\section*{Quadrat test for randomly placed defects: where do the exact mean and variance come from?}

\textbf{Question.} I have $N=500$ etch pits on a SiC wafer. The inspected area is divided into $k=100$ quadrats of equal area, and I know the number of pits in each. To test whether the pits are placed at random I use the index
\begin{equation*}
X=\frac{(k-1)\,s^2}{\text{mean}} ,
\end{equation*}
where $s^2$ is the sample variance of the counts. My notes say that, for given $N$, the index has exact mean $k-1$ and exact variance $2(k-1)(1-1/N)$, and that it approaches a chi-square law with $k-1$ degrees of freedom as the expected counts grow. How are these statements derived, and where does the factor $1-1/N$ come from?

\bigskip
\textbf{Answer.} Count pairs of pits that share a quadrat. The index is a linear function of that number, and the events ``this pair shares a quadrat'' are pairwise independent. The variance is therefore a plain sum over pairs, and the factor $1-1/N$ comes from the number of pairs, $N(N-1)/2$.

\subsection*{1. Premises and conventions}

Let $k\ge 2$ and $N\ge 1$. Give the defects labels $a=1,\dots,N$, and let $q_a\in\{1,\dots,k\}$ be the quadrat that contains defect $a$. Random placement means the following premise.

\begin{quote}
\textbf{(H)} The $q_a$ are independent, and each takes each of its $k$ values with probability $1/k$.
\end{quote}

Let $n_i$ be the number of defects in quadrat $i$. Then $\sum_i n_i=N$, and the mean count is $\bar n=N/k$. The sample variance is taken with divisor $k-1$:
\begin{equation}
s^2=\frac{1}{k-1}\sum_{i=1}^{k}(n_i-\bar n)^2 .
\end{equation}
The index is then
\begin{equation}
X=\frac{(k-1)s^2}{\bar n}=\frac{k}{N}\sum_{i=1}^{k}\Bigl(n_i-\frac Nk\Bigr)^2 .
\label{eq:X}
\end{equation}
``Conditional'' means that $N$ is held fixed. Below, $E$ and $\mathrm{Var}$ are taken under (H) at fixed $N$ unless another premise is named.

\subsection*{2. Why one conditions on $N$}

Suppose the counts are independent Poisson variables with a common, unknown mean $\mu$. Their total is Poisson with mean $k\mu$. The probability of the counts, given their total, is
\begin{equation}
\frac{\prod_i e^{-\mu}\mu^{n_i}/n_i!}{e^{-k\mu}(k\mu)^N/N!}
=\frac{N!}{n_1!\cdots n_k!}\,\frac1{k^N} .
\label{eq:multi}
\end{equation}
The powers of $\mu$ cancel because $\sum_i n_i=N$, and the exponentials cancel because there are $k$ of them.

The right-hand side is also the law of the counts under (H). There are $N!/(n_1!\cdots n_k!)$ ways to assign labelled defects to quadrats with these counts, and each assignment has probability $k^{-N}$. Fixing $N$ thus turns a Poisson model of unknown density into (H), which contains no unknown parameter.

\subsection*{3. The index counts coincident pairs}

Expand the square in \eqref{eq:X} and use $\sum_i n_i=N$:
\begin{equation}
\sum_i\Bigl(n_i-\frac Nk\Bigr)^2
=\sum_i n_i^2-\frac{2N^2}{k}+\frac{N^2}{k}
=\sum_i n_i^2-\frac{N^2}{k} .
\end{equation}
Hence
\begin{equation}
X=\frac kN\sum_i n_i^2-N .
\label{eq:Xsq}
\end{equation}
Let $M$ be the number of unordered pairs of defects that lie in the same quadrat. Quadrat $i$ contributes $n_i(n_i-1)/2$ such pairs, so
\begin{equation}
M=\sum_i\frac{n_i(n_i-1)}2=\frac12\Bigl(\sum_i n_i^2-N\Bigr) .
\end{equation}
Inserting $\sum_i n_i^2=N+2M$ into \eqref{eq:Xsq} gives
\begin{equation}
X=k-N+\frac{2k}{N}\,M .
\label{eq:XM}
\end{equation}
At fixed $N$ and $k$, $M$ is the one random quantity on the right. A large index means many coincident pairs.

\subsection*{4. The exact mean}

For a pair $e=\{a,b\}$ let $I_e=1$ if $q_a=q_b$, and $I_e=0$ otherwise. Then $M=\sum_e I_e$, with $N(N-1)/2$ terms. By independence,
\begin{equation}
E\,I_e=\sum_{i=1}^k\frac1k\cdot\frac1k=\frac1k\equiv p .
\end{equation}
Expectation is linear, so
\begin{equation}
E\,M=\frac{N(N-1)}{2k},\qquad
E\,X=k-N+(N-1)=k-1 .
\label{eq:mean}
\end{equation}

\subsection*{5. The exact variance}

The variance of $M$ is the sum of the covariances of $I_e$ and $I_f$ over all ordered choices of $e$ and $f$. There are three cases.

\textbf{No common defect.} If $e=\{a,b\}$ and $f=\{c,d\}$ are disjoint, $I_e$ and $I_f$ depend on separate sets of independent variables. Their covariance is zero.

\textbf{One common defect.} If $e=\{a,b\}$ and $f=\{b,c\}$, then $I_eI_f=1$ requires all three defects to share a quadrat:
\begin{equation}
E(I_eI_f)=k\cdot\frac1{k^3}=\frac1{k^2}=E(I_e)\,E(I_f) .
\end{equation}
The covariance is zero again. For two indicators zero covariance implies independence, because the probability that both equal 1 then factorises, and this fixes the other three joint probabilities.

\textbf{The same pair.} Since $I_e^2=I_e$,
\begin{equation}
\mathrm{Var}\,I_e=p-p^2=\frac{k-1}{k^2} .
\end{equation}

Thus the variances of the separate pairs are all that remains. From \eqref{eq:XM},
\begin{equation}
\mathrm{Var}\,X=\Bigl(\frac{2k}{N}\Bigr)^2\frac{N(N-1)}2\,\frac{k-1}{k^2}
=2(k-1)\Bigl(1-\frac1N\Bigr) .
\label{eq:var}
\end{equation}
This is the variance in your notes. No expansion in $1/N$ was made.

Two small cases show the formula at work. For $N=1$ there are no pairs, $X=k-1$ with certainty, and \eqref{eq:var} gives zero. For $N=2$ there is one pair, and $X=k-2+kI_e$. Its variance is $k^2p(1-p)=k-1$, which is what \eqref{eq:var} gives for $N=2$.

If $N$ itself varies from wafer to wafer, with (H) holding at each value $N\ge1$, the conditional mean \eqref{eq:mean} is the same for every $N$. The law of total variance then has no contribution from a varying mean, and the variance of $X$ over all wafers is $2(k-1)\bigl(1-\langle 1/N\rangle\bigr)$, where the brackets denote the average over the distribution of $N$.

\subsection*{6. The third moment, and why the mean count matters}

The first two moments do not contain $N/k$. To see how the expected count enters, compute the third central moment. Put $D_e=I_e-p$, so that $M-E\,M=\sum_e D_e$, and expand the cube into products $D_eD_fD_g$.

\begin{itemize}
\item \textbf{All three pairs equal.} The expectation is
$p(1-p)^3-(1-p)p^3=p(1-p)(1-2p)$. There are $N(N-1)/2$ such terms.

\item \textbf{Two equal, one different.} $D_e^2$ is a function of $I_e$, which is independent of $I_f$ by Section 5. So $E(D_e^2D_f)=E(D_e^2)\,E(D_f)=0$.

\item \textbf{Three different pairs that do not form a triangle.} Some defect $c$ then belongs to just one of the pairs. Otherwise each defect involved would occur at least twice among the six places, so at most three defects would be involved, and three different pairs of three defects form a triangle. Let $f$ be the pair that contains $c$. Given the positions of all other defects, $c$ meets its partner with probability $1/k$, so the conditional mean of $D_f$ is zero while the other two factors are fixed. The expectation vanishes.

\item \textbf{A triangle} $\{a,b\},\{b,c\},\{a,c\}$. Two coincidences imply the third, so $E(I_eI_fI_g)=p^2$. Any two of the indicators have $E(I_eI_f)=p^2$. Therefore
\begin{equation}
E(D_eD_fD_g)=p^2-3p^3+3p^3-p^3=p^2(1-p) .
\end{equation}
There are $N(N-1)(N-2)/6$ triangles, and each occurs in 6 orders.
\end{itemize}

Adding the terms and multiplying by $(2k/N)^3$ gives
\begin{align}
E(X-k+1)^3
&=\frac{8k^3}{N^3}\,N(N-1)\,\frac{k-1}{k^2}
\Bigl[\frac{k-2}{2k}+\frac{N-2}{k}\Bigr]\nonumber\\
&=\frac{4(k-1)(N-1)(2N+k-6)}{N^2} .
\label{eq:third}
\end{align}

Compare this with a chi-square variable with $\nu=k-1$ degrees of freedom, defined as a sum of $\nu$ squares of independent standard normal variables $Z$. The even moments $E Z^2=1$, $E Z^4=3$, $E Z^6=15$ give $\mathrm{Var}\,Z^2=2$ and $E(Z^2-1)^3=15-9+3-1=8$. Variances and third central moments of independent variables add, so the chi-square values are $2(k-1)$ and $8(k-1)$. The ratio of \eqref{eq:third} to the latter is
\begin{equation}
r_3=\Bigl(1-\frac1N\Bigr)\Bigl(1+\frac{k-6}{2N}\Bigr) .
\label{eq:r3}
\end{equation}
Let $k$ and $N$ grow together at a fixed mean count $\bar n=N/k$. The variance ratio $1-1/N$ tends to 1, but $r_3$ tends to $1+1/(2\bar n)$. The third moment approaches its chi-square value when $\bar n$ grows too. A large total $N$ alone does not suffice.

\subsection*{7. The chi-square limit}

Now keep $k$ fixed and let $N\to\infty$, so that each expected count $N/k$ grows without bound. Write $\mathbf e_i$ for the unit vectors of $\mathbb R^k$ and $\mathbf 1$ for the vector of ones. Define
\begin{equation}
\mathbf u_a=\sqrt k\,\Bigl(\mathbf e_{q_a}-\frac1k\mathbf 1\Bigr),\qquad
\mathbf Y_N=\frac1{\sqrt N}\sum_{a=1}^N\mathbf u_a .
\end{equation}
Component $i$ of $\mathbf Y_N$ is $\sqrt{k/N}\,(n_i-N/k)$, so \eqref{eq:X} says
\begin{equation}
X=|\mathbf Y_N|^2 .
\end{equation}
Under (H) the $\mathbf u_a$ are independent and identically distributed. Their mean is zero because $E\,\mathbf e_{q_a}=\mathbf 1/k$. Their covariance matrix is
\begin{equation}
P=k\Bigl(\frac1k\,\mathbb 1-\frac1{k^2}\mathbf 1\mathbf 1^{T}\Bigr)
=\mathbb 1-\frac1k\mathbf 1\mathbf 1^{T} ,
\end{equation}
with $\mathbb 1$ the unit matrix. Since $\mathbf 1^T\mathbf 1=k$,
\begin{equation}
P^2=\mathbb 1-\frac2k\mathbf 1\mathbf 1^T+\frac{k}{k^2}\mathbf 1\mathbf 1^T=P,
\qquad \mathrm{tr}\,P=k-1 .
\end{equation}
So $P$ is an orthogonal projector of rank $k-1$. It removes the direction $\mathbf 1$, along which the counts cannot fluctuate because their sum is $N$.

The $\mathbf u_a$ are bounded, so the multivariate central limit theorem applies: $\mathbf Y_N$ converges in distribution to a normal vector $\mathbf Y$ with mean zero and covariance $P$. In an orthonormal basis whose last vector is $\mathbf 1/\sqrt k$, this covariance is diagonal with $k-1$ ones and a final zero. The first $k-1$ components of $\mathbf Y$ are therefore independent standard normal variables, and the last one is zero. The squared length is a continuous function, so the continuous mapping theorem gives
\begin{equation}
X=|\mathbf Y_N|^2\ \longrightarrow\ |\mathbf Y|^2=\sum_{j=1}^{k-1}Z_j^2
\quad\text{in distribution} ,
\end{equation}
which is the chi-square law with $\nu=k-1$ degrees of freedom. Its upper tail follows from its density $f_\nu$:
\begin{equation}
f_\nu(x)=\frac{x^{\nu/2-1}e^{-x/2}}{2^{\nu/2}\,\Gamma(\nu/2)},\qquad
Q(x)=\int_x^\infty f_\nu(y)\,dy .
\end{equation}
With $y=x+2t$ this becomes
\begin{equation}
Q(x)=2f_\nu(x)\int_0^\infty\Bigl(1+\frac{2t}{x}\Bigr)^{\nu/2-1}e^{-t}\,dt .
\label{eq:Q}
\end{equation}

\subsection*{8. From moments to a test}

\textbf{Which tail?} Let the defects still be independent, but let quadrat $i$ have probability $p_i$. Then $E\,I_e=\sum_ip_i^2=1/k+\sum_i(p_i-1/k)^2$, and \eqref{eq:XM} gives
\begin{equation}
E\,X=k-1+(N-1)\,k\sum_i\Bigl(p_i-\frac1k\Bigr)^2 .
\end{equation}
For $N\ge2$, any unevenness of the $p_i$ raises the mean of the index. Against this alternative one rejects (H) for large $X$.

\textbf{A bound at finite $N$.} The two exact moments bound the upper tail without the chi-square limit. Let $V=\mathrm{Var}\,X>0$ and $t>0$. For any $c\ge0$, the event $X-(k-1)\ge t$ implies $(X-k+1+c)^2\ge(t+c)^2$. Markov's inequality gives
\begin{equation}
\Pr\bigl(X-(k-1)\ge t\bigr)\le\frac{V+c^2}{(t+c)^2} .
\end{equation}
The choice $c=V/t$ turns this into Cantelli's inequality,
\begin{equation}
\Pr\bigl(X-(k-1)\ge t\bigr)\le\frac{V}{V+t^2} .
\label{eq:cantelli}
\end{equation}

\subsection*{9. Your wafer in numbers}

Take $N=500$, $k=100$ and a test level of 0.05. The following frequencies are made up for this example. The first and third rows give the number of pits in a quadrat, and the row below each gives the number of quadrats with that count.

\begin{center}
\begin{tabular}{l|ccccccc}
pits & 0&1&2&3&4&5&6\\
quadrats & 3&6&11&13&16&13&11\\ \hline
pits & 7&8&9&10&11&12&13\\
quadrats & 8&6&5&3&2&2&1
\end{tabular}
\end{center}

The frequencies add up to $k$ quadrats and $N$ pits. The mean count is $\bar n=5$, and the squared deviations from it sum to 824. Hence $s^2=8.32$ and
\begin{equation}
X_{\rm obs}=\frac{824}{5}=164.8 .
\end{equation}
The pair count gives the same index. The table contains $M=1412$ coincident pairs, against an expected number of 1247.5 under (H), and \eqref{eq:XM} returns $X=164.8$.

Under (H) the exact mean is $k-1=99$. The exact variance from \eqref{eq:var} is 197.6, and its square root is 14.1. The observed index exceeds the mean by $t=65.8$, which is 4.68 standard deviations.

The bound \eqref{eq:cantelli} gives
\begin{equation}
\Pr(X\ge X_{\rm obs})\le 0.0436 ,
\end{equation}
which is below the chosen level. The exact moments alone therefore reject (H) at that level. If the limiting chi-square law is used in place of the exact one, \eqref{eq:Q} gives a tail probability of 37.0 per million, also below the level. The third-moment ratio \eqref{eq:r3} is $r_3=1.09$ for these values of $N$ and $k$.

The plot below shows the Cantelli bound \eqref{eq:cantelli} and the chi-square tail \eqref{eq:Q} against the index value $x$, for $N=500$ and $k=100$. The bound falls below the test level only for $x$ above 160.3, whereas the chi-square tail does so at a much smaller index. At $X_{\rm obs}$ both curves lie below the level, the bound only narrowly.

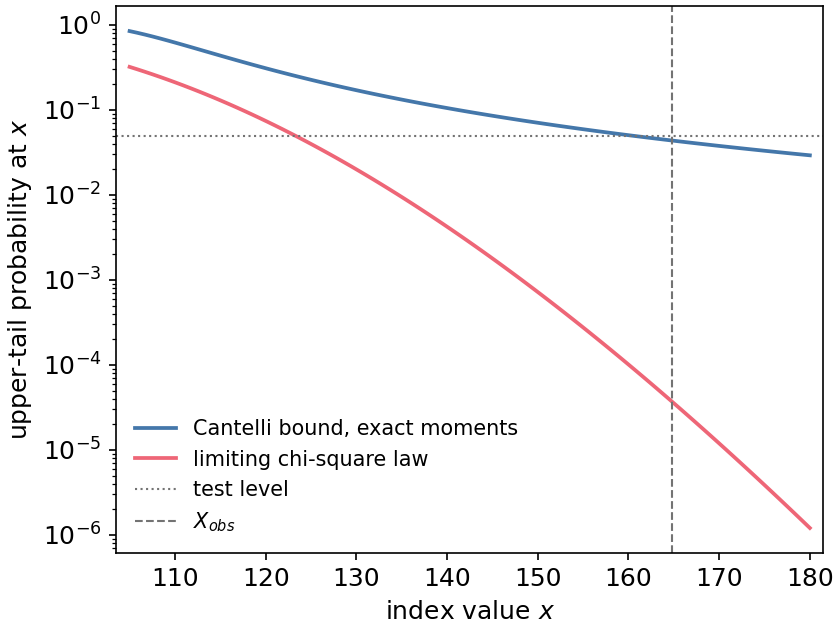

What is rejected is the joint premise of independent placement and equal probabilities. For this made-up table, the pits share quadrats more often than that premise allows at the chosen level.